# Steady cycle of ZrF₄ on ZrO₂ after long HF doses

**"Fluoride grows."** HF converts ZrO₂ into a ZrF₄ layer of thickness $x$, with

$$\frac{dx}{dt}=\frac{L}{T_0}\,e^{-x/L}.$$

The rate depends on the present thickness alone, whether the fluoride is fresh or left from an earlier cycle. Separating variables from a starting thickness $y$ gives

$$e^{x/L}=e^{y/L}+\frac{t}{T_0}.$$

The familiar $x=L\ln(1+t/T_0)$ is the case $y=0$.

**"Up to $r$ is removed."** Ligand exchange takes away the smaller of $x$ and $r$. Call this amount $E$, a fluoride thickness. In the steady cycle as much fluoride forms as leaves. At a fixed ratio of fluoride formed to oxide consumed, the oxide recession per cycle is therefore proportional to $E$.

**"The cap binds."** A dose on bare oxide reaches $x=r$ at the threshold

$$t_c=T_0\left(e^{r/L}-1\right).$$

For $t\le t_c$ the steady cycle starts bare and $E=L\ln(1+t/T_0)$. For $t>t_c$ some fluoride stays, and $E=r$.

**"The layer before removal."** When the cap binds, the steady leftover is $y=x-r$. Inserting this in the growth law gives $e^{x/L}(1-e^{-r/L})=t/T_0$, hence

$$x=L\ln\frac{t/T_0}{1-e^{-r/L}}=r+L\ln\frac{t}{t_c}.$$

The second form shows the leftover directly: $y=L\ln(t/t_c)$. At $t=t_c$ it vanishes, and both branches give $x=r$.

**"Steady."** Put $w=e^{y/L}$. While fluoride remains, one cycle maps $w$ to $e^{-r/L}(w+t/T_0)$. The distance of $w$ from its fixed value $t/t_c$ shrinks by the factor $e^{-r/L}$ per cycle. For $t>t_c$ a bare start, $w=1$, thus climbs to the steady leftover. For $t<t_c$ the fixed value lies below 1, so any leftover is used up after finitely many cycles.

## A question of response

Take a model film with assumed parameters $L$ = 0.5 nm, $T_0$ = 1 s and $r$ = 1 nm, and a dose of 20 s. One quantity is changed at a time:

- (a) the dose is lengthened to 40 s;
- (b) the dose is shortened to 5 s;
- (c) the removal capacity $r$ is raised to 1.25 nm;
- (d) the removal capacity $r$ is raised to 2 nm.

How do $E$ and the layer before removal respond in the new steady cycle?

**First by reasoning.** The deciding ratio is $t/t_c$ = 3.13. It exceeds 1, so the cap binds at the start.

- (a) Doubling $t$ leaves the cap binding. $E$ does not move, and the layer thickens by $L\ln 2$.
- (b) Quartering $t$ divides the ratio by 4, which brings it below 1. The leftover disappears and $E$ falls below $r$.
- (c) If the cap still binds, $E$ rises by the full increase in $r$. The layer before removal gets thinner, because

$$\frac{\partial x}{\partial r}=-\frac{1}{e^{r/L}-1}.$$

  The magnitude of this slope falls as $r$ grows. The thinning is therefore smaller than the initial slope times the increase, which is 0.04 nm.
- (d) Doubling $r$ multiplies $t_c$ by $e^{r/L}+1$, with the old $r$ in the exponent. This factor is 8.39, larger than the ratio $t/t_c$, so the cap no longer binds. $E$ rises, but by less than a factor of 2: growth now sets it.

**Then by calculation.** Thicknesses are in nm and times in s.

| Case | $t_c$ | Layer before removal | $E$ | Leftover |
|---|---|---|---|---|
| Start | 6.4 | 1.57 | 1.00 | 0.57 |
| (a) | 6.4 | 1.92 | 1.00 | 0.92 |
| (b) | 6.4 | 0.90 | 0.90 | 0 |
| (c) | 11.2 | 1.54 | 1.25 | 0.29 |
| (d) | 53.6 | 1.52 | 1.52 | 0 |

In (a) the layer gains 0.35 nm and the etch gains nothing. In (b) the etch loses 0.10 nm. In (c) it gains 0.25 nm, while the layer thins by 0.03 nm. In (d) it gains 0.52 nm, although the capacity grew by 1.00 nm.

What does a longer dose change in the steady cycle? The layer before removal and the removed amount $E$ are plotted against the dose time, with $L$ = 0.5 nm, $T_0$ = 1 s and $r$ = 1 nm held fixed. Up to $t_c$ the two curves coincide and rise together; beyond it $E$ stays at $r$ while the layer keeps thickening, and the gap between them is the leftover fluoride.

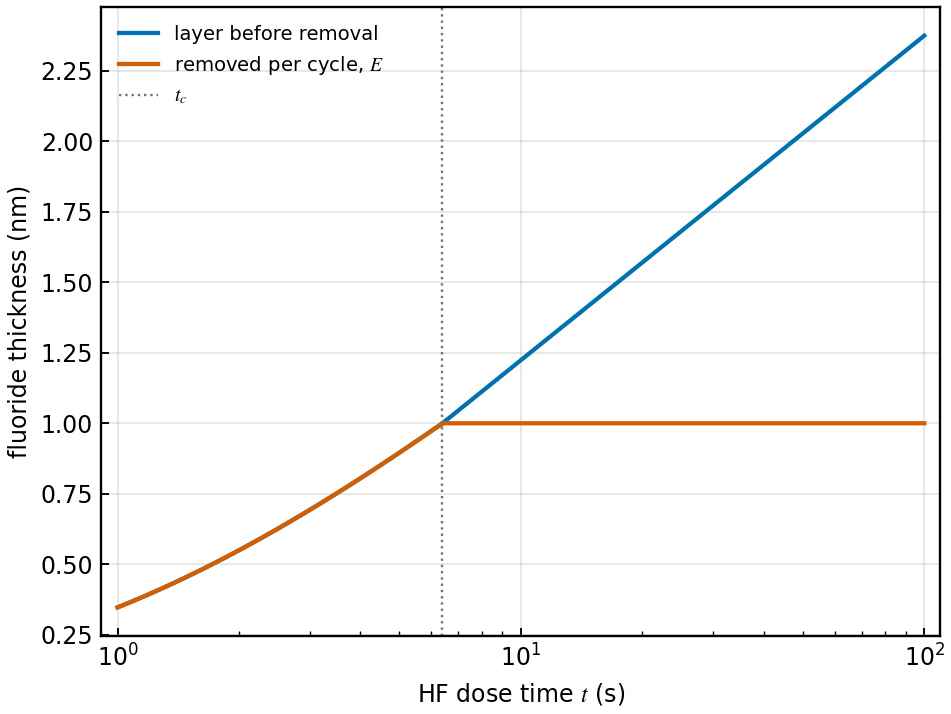

**"When does the response appear?"** In (b) the old leftover delays it. The first shortened dose starts on 0.57 nm of fluoride and ends at 1.048 nm. This is still above $r$, so that cycle etches the full $r$. The second ends at 0.904 nm, below $r$, and removal clears the surface. From the third cycle on, $E$ has its new steady value of 0.896 nm.